# Pinhole criterion for the failure of a pore seal

## Model and result

A porous SiCOH film fills $0<z<H$. A SiCN seal covers the face $z=0$. It is pierced by circular pinholes of radius $a$, with $N$ holes per unit area and mean spacing $\ell=N^{-1/2}$. A penetrant such as water enters through the holes. Both layers are model layers, defined by five premises.

- **P1. Film.** The pores are much smaller than $a$, and the film is treated as a homogeneous, isotropic medium. The concentration $c$ is the amount of penetrant per unit film volume. The flux density is $-D\nabla c$ with constant $D$. The state is steady and nothing reacts, so $\nabla^2c=0$.
- **P2. Seal.** The seal is impermeable: $\partial c/\partial z=0$ at $z=0$ outside the holes.
- **P3. Holes.** The ambient and the pinhole channels offer no resistance to transport. The film surface under each hole is in equilibrium with the ambient, at $c=c_0$. The thickness of the seal therefore does not enter.
- **P4. Sink.** The back face is a perfect sink: $c=0$ at $z=H$.
- **P5. Sparse, small holes.** $a\ll\ell$ and $a\ll H$, and no two holes are much closer than $\ell$.

Solutions are taken to be bounded, with a finite integral of $|\nabla c|^2$ per hole. The lateral position is $\mathbf r=(x,y)$, measured from the centre of a hole, and $r=|\mathbf r|$. Fluxes count as positive along $+z$.

Let $I$ be the amount that passes through one hole per unit time. The mean flux density is $J=NI$. Without the seal the profile is linear and the flux density is $J_0=Dc_0/H$. Define the leakage ratio $T=J/J_0$.

**Result.** To leading order in $a/\ell$ and $a/H$,

$$
T=\frac{1}{1+\dfrac{1}{4aNH}},\qquad T=\frac12\quad\text{at}\quad N_{1/2}=\frac{1}{4aH}. \tag{1}
$$

Route 1 solves the field of one hole in real space and matches it to the mean profile. Route 2 expands the field of a periodic array in Fourier modes and minimises a quadratic form.

## Route 1: one hole, matched to the mean profile

### Step 1. The inner problem

Let $s=(r^2+z^2)^{1/2}$ be the distance from the centre of a hole. By P5 there is a range $a\ll s\ll\min(\ell,H)$. Out to this range, the other holes and the sink are represented by a constant background concentration $c_b$, to be fixed in step 4.

The inner problem is then Laplace's equation in the half-space $z>0$. The conditions are $c=c_0$ on the disc $r<a$, no flux through the rest of the plane $z=0$, and $c\to c_b$ far from the disc.

Introduce oblate spheroidal coordinates,

$$
r=a\sqrt{(1+\xi^2)(1-\eta^2)},\qquad z=a\xi\eta,\qquad \xi\ge0,\quad 0\le\eta\le1 .
$$

The hole is the surface $\xi=0$ and the seal is the surface $\eta=0$, so each boundary condition lies on its own coordinate surface. The coordinates are orthogonal, with scale factors

$$
h_\xi=a\sqrt{\frac{\xi^2+\eta^2}{1+\xi^2}},\qquad h_\eta=a\sqrt{\frac{\xi^2+\eta^2}{1-\eta^2}},
$$

and $r$ for the azimuth. Since $rh_\eta/h_\xi=a(1+\xi^2)$ and $rh_\xi/h_\eta=a(1-\eta^2)$, Laplace's equation for an axisymmetric field reads

$$
\frac{\partial}{\partial\xi}\left[(1+\xi^2)\frac{\partial c}{\partial\xi}\right]+\frac{\partial}{\partial\eta}\left[(1-\eta^2)\frac{\partial c}{\partial\eta}\right]=0 .
$$

Try $c=c(\xi)$. Such a field has no derivative normal to the surface $\eta=0$, so it satisfies P2. The equation reduces to $(1+\xi^2)\,dc/d\xi=\text{const}$. With $c=c_0$ at $\xi=0$ and $c\to c_b$ as $\xi\to\infty$,

$$
c=c_b+(c_0-c_b)\,\frac{2}{\pi}\operatorname{arccot}\xi . \tag{2}
$$

On the axis $\xi=z/a$. Half of the drop from $c_0$ to $c_b$ is therefore complete at the depth $z=a$.

### Step 2. The current through one hole

On the disc, $h_\xi=a\eta=\sqrt{a^2-r^2}$. The flux density entering the film is

$$
j(r)=-\frac{D}{h_\xi}\frac{dc}{d\xi}\bigg|_{\xi=0}=\frac{2D(c_0-c_b)}{\pi\sqrt{a^2-r^2}} .
$$

The singularity at the rim is integrable. Using $\int_0^a r\,dr/\sqrt{a^2-r^2}=a$,

$$
I=\int_0^a j\,2\pi r\,dr=4Da\,(c_0-c_b). \tag{3}
$$

At a given concentration drop, the current is proportional to the radius of the hole.

For $s\gg a$, $\xi\simeq s/a$ and $\operatorname{arccot}\xi\simeq a/s$. Equations (2) and (3) then give

$$
c-c_b\simeq\frac{2a(c_0-c_b)}{\pi s}=\frac{I}{2\pi Ds}. \tag{4}
$$

From afar the hole acts as a point source of strength $I$ on a reflecting plane.

### Step 3. The outer problem

Take the pattern of holes to be uniform on lateral scales beyond $\ell$, with the same current through each hole. Let $\bar c(z)$ be the average of $c$ over a large lateral area.

Average Laplace's equation over that area. The lateral derivatives integrate to boundary terms, which grow as the perimeter and vanish on division by the area. Hence $d^2\bar c/dz^2=0$.

The mean flux density is $-D\,d\bar c/dz=NI$, and P4 gives $\bar c(H)=0$. Therefore

$$
\bar c(z)=\frac{NI}{D}(H-z),\qquad \bar c(0)=\frac{NIH}{D}. \tag{5}
$$

This is also the field that results if the holes are smeared into a uniform source of density $NI$ on the plane $z=0$.

### Step 4. Matching

The background $c_b$ is the concentration at a hole after its own half-space field has been removed. It differs from $\bar c(0)$ in two ways.

1. Within a distance of order $\ell$, the sources are discrete and the hole's own share of the smeared source is missing. By (4), a patch of that source of radius $\ell$ contributes
$$
\int_0^\ell\frac{NI}{2\pi Ds}\,2\pi s\,ds=\frac{I}{D\ell}.
$$
This sets the order of the first difference.
2. The sink lowers the hole's own field. Its effect is that of image sources of alternating sign, the nearest at the distance $2H$. By (4), this difference is of order $I/(DH)$.

By (3), the local drop is $c_0-c_b=I/(4Da)$. Relative to this drop, the two differences are of order $a/\ell$ and $a/H$. To leading order, then,

$$
c_b=\bar c(0)=\frac{NIH}{D}.
$$

Insert this in (3) and solve for $c_0/I$:

$$
\frac{c_0}{I}=\frac{1}{4Da}+\frac{NH}{D}. \tag{6}
$$

Two resistances add in series. The first is the constriction resistance of the hole. The second is that of a column of film of length $H$ and cross-section $1/N$.

Since $1/T=Dc_0/(HNI)$, multiplying (6) by $D/(NH)$ gives

$$
\frac1T=1+\frac{1}{4aNH},
$$

which is (1).

## Route 2: Fourier modes and a minimum principle

### Step 1. Response to a given inflow

Place the holes on a square lattice of period $\ell>2a$. The reciprocal vectors are $\mathbf G=(2\pi/\ell)\,\mathbf m$, where $\mathbf m$ is a pair of integers. Write $G=|\mathbf G|$ and $m=|\mathbf m|$.

Treat the inflow $j(\mathbf r)$ at $z=0$ as the unknown. By P2 it vanishes outside the holes. Define its form factor

$$
f(\mathbf k)=\frac1I\int_{\text{hole}}j(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^2r,\qquad f(0)=1 .
$$

The cell area is $1/N$, so the Fourier series of the periodic inflow is

$$
j(\mathbf r)=NI\sum_{\mathbf G}f(\mathbf G)\,e^{i\mathbf G\cdot\mathbf r}.
$$

By P1, the amplitude of each mode of $c$ obeys $d^2c_{\mathbf G}/dz^2=G^2c_{\mathbf G}$. The solution that vanishes at $z=H$ and carries unit flux density at $z=0$ is

$$
\frac{\sinh G(H-z)}{DG\cosh GH}.
$$

For $G=0$ it becomes $(H-z)/D$. Summing the modes at $z=0$ gives the surface concentration

$$
c(\mathbf r,0)=\frac{NI}{D}\left[H+\sum_{\mathbf G\ne0}f(\mathbf G)\,\frac{\tanh GH}{G}\,e^{i\mathbf G\cdot\mathbf r}\right]. \tag{7}
$$

This field satisfies P1, P2 and P4 for any inflow confined to the holes. P3 remains to be imposed.

### Step 2. A quadratic form for the leakage

Multiply (7) by $j$ and integrate over one hole. Since $j$ is real, each exponential yields $If^*(\mathbf G)$:

$$
E[j]\equiv\int_{\text{hole}}j\,c\,d^2r=\frac{NI^2}{D}\,\big(H+S[j]\big),
$$

$$
S[j]=\sum_{\mathbf G\ne0}|f(\mathbf G)|^2\,\frac{\tanh GH}{G}. \tag{8}
$$

Let $j_*$ be the true inflow, for which $c=c_0$ on the hole. Then $E[j_*]=c_0I$. With $1/T=Dc_0/(HNI)$,

$$
\frac1T=1+\frac{S}{H},\qquad S=S[j_*]. \tag{9}
$$

The perforated seal thus acts as an extra thickness $S$ of film.

To find $S$, write any other inflow with the same total $I$ as $j_*+\delta j$, where $\int\delta j\,d^2r=0$. The form $E$ is symmetric. It is also non-negative, because every mode enters with a positive weight. The cross term is $2\int\delta j\,c_0\,d^2r=0$, so

$$
E[j_*+\delta j]=E[j_*]+E[\delta j]\ge E[j_*]. \tag{10}
$$

This is Thomson's principle: $S$ is the minimum of $S[j]$ over inflows confined to the hole. Any trial inflow gives an upper bound on $S$, and by (9) a lower bound on $T$.

### Step 3. The sparse limit

The form factor varies on the scale $1/a$. By P5, this is much larger than both $2\pi/\ell$ and $1/H$. Make two replacements in (8).

1. Replace the sum by an integral. The density of reciprocal points in the $\mathbf k$ plane is $1/(4\pi^2N)$. The summand varies slowly from point to point except in the cells near the origin, $k\lesssim2\pi/\ell$. These contribute an amount of order $(2\pi N)^{-1}(2\pi/\ell)=\ell$, which sets the order of the change.
2. Replace $\tanh kH$ by 1. For an inflow $j\ge0$, $|f|\le1$, so the integral rises by at most
$$
\frac{1}{2\pi N}\int_0^\infty(1-\tanh kH)\,dk=\frac{\ln2}{2\pi NH}.
$$

What remains is

$$
S[j]\simeq\frac{1}{4\pi^2N}\int\frac{|f(\mathbf k)|^2}{k}\,d^2k=\frac{1}{4\pi^2N}\int_0^\pi d\psi\int_{-\infty}^{\infty}|f(k\mathbf n)|^2\,dk . \tag{11}
$$

Here $\mathbf n$ is the unit vector at the angle $\psi$. In the last form $k$ takes both signs, and the polar area element has cancelled the factor $1/k$.

### Step 4. Minimisation

Fix a direction $\mathbf n$ and lay the $x$ axis along it. Define the projection of the inflow,

$$
p(x)=\int j(x,y)\,dy .
$$

It vanishes for $|x|>a$, and its integral is $I$. By the definition of the form factor, $If(k\mathbf n)=\int p(x)\,e^{-ikx}\,dx$. Parseval's theorem gives

$$
\int_{-\infty}^{\infty}|f(k\mathbf n)|^2\,dk=\frac{2\pi}{I^2}\int_{-a}^{a}p^2\,dx .
$$

The Cauchy–Schwarz inequality gives

$$
I^2=\left(\int_{-a}^ap\,dx\right)^2\le2a\int_{-a}^ap^2\,dx .
$$

The inner integral in (11) is therefore at least $\pi/a$. Equality requires the constant projection $p=I/(2a)$.

One inflow has this projection in every direction. Along any chord of the disc, $\int dy/\sqrt{a^2-x^2-y^2}=\pi$, whatever the value of $x$. The minimising inflow and its form factor are thus

$$
j=\frac{I}{2\pi a\sqrt{a^2-r^2}},\qquad f(k)=\frac{1}{2a}\int_{-a}^ae^{-ikx}\,dx=\frac{\sin ka}{ka}. \tag{12}
$$

The minimum of (11) is

$$
S=\frac{1}{4\pi^2N}\cdot\pi\cdot\frac{\pi}{a}=\frac{1}{4aN}. \tag{13}
$$

Relative to this value, the two changes made in step 3 are of order $a/\ell$ and $a/H$. Inserting (13) in (9) gives (1).

### Step 5. First correction for the square lattice

Take $H\gg\ell$. Setting $\tanh GH=1$ in (8) then changes $S$ by an amount of order $\ell e^{-4\pi H/\ell}$, which is dropped.

Keep the form factor (12). The quadratic form differs from (11) at relative order $a/\ell$, so the true inflow departs from (12) at that order or higher. By (10), this departure enters $S$ quadratically and leaves the first-order term unchanged.

To evaluate the sum, use Ewald's splitting,

$$
\frac1G=\frac{\operatorname{erfc}Gb}{G}+\frac{\operatorname{erf}Gb}{G},\qquad b=\frac{\ell}{2\sqrt\pi},
$$

and define

$$
\sigma=\sum_{\mathbf m\ne0}\frac{\operatorname{erfc}(\sqrt\pi\,m)}{m}.
$$

There are four contributions.

1. The erfc part is cut off at $G\sim1/\ell$, where $f\simeq1$. It gives $\ell\sigma/(2\pi)$.
2. The erf part is smooth at $G=0$, where its value is $2b/\sqrt\pi=\ell/\pi$. Add this term to complete the lattice sum, and subtract it again. The subtraction gives $-\ell/\pi$.
3. Poisson's formula turns the completed sum into $\ell^2$ times a sum of inverse Fourier transforms at the lattice points $\mathbf R=\ell\,\mathbf m$. From
$$
\frac{\operatorname{erf}kb}{k}=\frac{2}{\sqrt\pi}\int_0^be^{-k^2t^2}\,dt,
$$
the two-dimensional inverse transform of this function is $\operatorname{erfc}(R/2b)/(2\pi R)$. The factor $f^2$ smooths it over a distance $2a\ll\ell$ and is set to 1 for $R\ne0$. These points give $\ell\sigma/(2\pi)$.
4. The point $R=0$ gives
$$
\frac{\ell^2}{2\pi}\int_0^\infty f^2\,(1-\operatorname{erfc}kb)\,dk\simeq\frac{\ell^2}{2\pi}\left(\frac{\pi}{2a}-\frac{1}{\sqrt\pi\,b}\right)=\frac{\ell^2}{4a}-\frac{\ell}{\pi}.
$$

Adding the four,

$$
S\simeq\frac{\ell^2}{4a}-\kappa\ell=\frac{1}{4aN}\left(1-4\kappa\frac{a}{\ell}\right),\qquad \kappa=\frac{2-\sigma}{\pi}. \tag{14}
$$

Summation gives $\sigma=$ 0.0499 and $\kappa=$ 0.621. The correction shortens $S$ and so raises the leakage.

By (9), half leakage means $S=H$. With (14) this is a quadratic equation for $\ell$, whose positive root is

$$
\ell_{1/2}=2a\left(\kappa+\sqrt{\kappa^2+H/a}\right). \tag{15}
$$

Expanding $N_{1/2}=\ell_{1/2}^{-2}$ for $a\ll H$,

$$
N_{1/2}=\frac{1}{4aH}\left[1-2\kappa\sqrt{\frac aH}+O\!\left(\frac aH\right)\right].
$$

## What each route assumes

Both routes use P1 to P4. The problem is then linear in $c_0$, and $D$ appears as a common factor of all fluxes, so neither enters $T$. The routes differ in their further premises and in where they use P5.

| | Route 1 | Route 2 |
|---|---|---|
| Pattern of holes | uniform beyond the scale $\ell$, not necessarily periodic | square lattice |
| Equal currents through the holes | assumed | follow from periodicity |
| Condition $c=c_0$ on a hole | imposed on the surface $\xi=0$ | follows from minimising $E$ |
| Other holes and sink | a constant background $c_b=\bar c(0)$ | contained in the mode sum (8) |
| Use of P5 | from the start, to separate inner and outer problems | from step 3, to replace the sum by an integral |
| Origin of the factor 4 | integral of the flux over the disc | Cauchy–Schwarz bound |
| Control of the error | orders $a/\ell$ and $a/H$ | the same orders, a lower bound on $T$, and the coefficient $\kappa$ |

**Route 1** needs the separation of scales in order to define $c_b$. Its matching step assumes that distant holes act as a uniform source. In return it needs no lattice, and it supplies the concentration field (2) near a hole.

**Route 2** needs periodicity. Equations (8) to (10) hold for any thickness $H$ and any holes that do not overlap. The leading term (13) depends on the lattice through the density of reciprocal points, which is fixed by $N$. The coefficient $\kappa$ belongs to the square lattice with $H\gg\ell$.

Neither route takes a result from the other. The inflow (12), found by minimisation, has the same shape as the inflow found from the spheroidal solution.

## The failure criterion

Say that the seal fails when $T$ exceeds a chosen limit $T_*$. Solving (1) for $N$, failure occurs for

$$
N>\frac{T_*}{1-T_*}\,\frac{1}{4aH}. \tag{16}
$$

Three consequences follow from (1).

- For $4aNH\ll1$, $J\simeq4aNDc_0$. The holes act independently, and the flux does not depend on the film thickness.
- With the open area fraction $\varphi=\pi a^2N$, the leakage ratio is $T=1/[1+\pi a/(4\varphi H)]$. At fixed open area, smaller holes leak more. Half leakage occurs at $\varphi=\pi a/(4H)$.
- At $N=1/(4aH)$, $a/\ell=\tfrac12\sqrt{a/H}$ and $\ell/H=2\sqrt{a/H}$. For small $\sqrt{a/H}$, the half-leakage point therefore satisfies both P5 and the premise $H\gg\ell$ of (14).

### Pinholes of 10 nm diameter over 200 nm of film

The radius is $a=$ 5 nm, so $a/H=$ 0.0250. Equation (1) gives $N_{1/2}=$ 2.50 × 10¹⁰ cm⁻². The spacing is then 63.2 nm, and the open area is 1.96 % of the seal.

The table compares (1) with the square-lattice value. The latter is (9), with the sum (8) evaluated numerically for the trial form factor (12).

| $N$ (cm⁻²) | $\ell$ (nm) | Open area (%) | $T$ from (1) | $T$ from the lattice sum |
|---|---|---|---|---|
| 1.0 × 10⁸ | 1000 | 0.00785 | 0.00398 | 0.00404 |
| 1.0 × 10⁹ | 316 | 0.0785 | 0.0385 | 0.0400 |
| 1.0 × 10¹⁰ | 100 | 0.785 | 0.286 | 0.313 |
| 2.5 × 10¹⁰ | 63.2 | 1.96 | 0.500 | 0.554 |

In every row the lattice value exceeds that of (1). By (10), the lattice value is itself a lower bound. For the square pattern at these densities, (1) therefore underestimates the leakage.

The comparison of (1) with the lattice sum extends over a continuous range of $N$ in the figure, at fixed $a=$ 5 nm and $H=$ 200 nm. The two curves run together for sparse holes and separate as $a/\ell$ grows, so that the square lattice reaches half leakage at a density below $1/(4aH)$. The first correction (14), inserted in (9), accounts for nearly all of the gap.

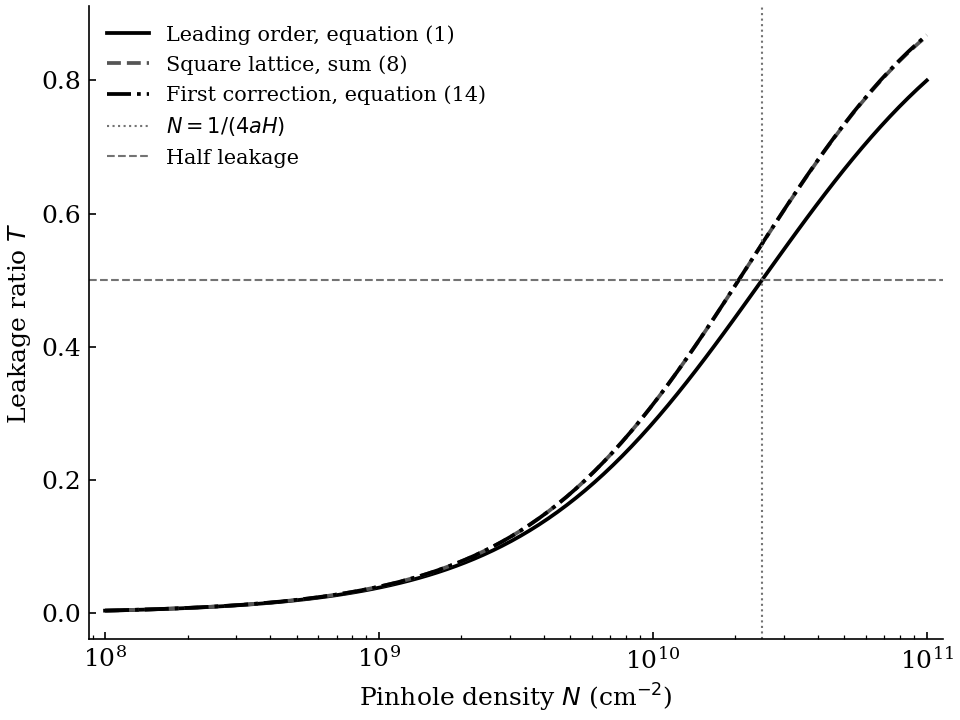

In the last row $a/\ell=$ 0.0791, and the correction (14) shortens $S$ by 20 %. Equation (15) moves the half-leakage point to a spacing of 69.8 nm. The corresponding density is 2.06 × 10¹⁰ cm⁻², which is 18 % below $1/(4aH)$. At that spacing the lattice sum gives $T=$ 0.4998.

For a limit $T_*=$ 0.01, criterion (16) allows at most 2.53 × 10⁸ pinholes per cm². This corresponds to a spacing of 629 nm and an open area of 0.0198 %. At this density the leakage ratio is 50 times the open area fraction.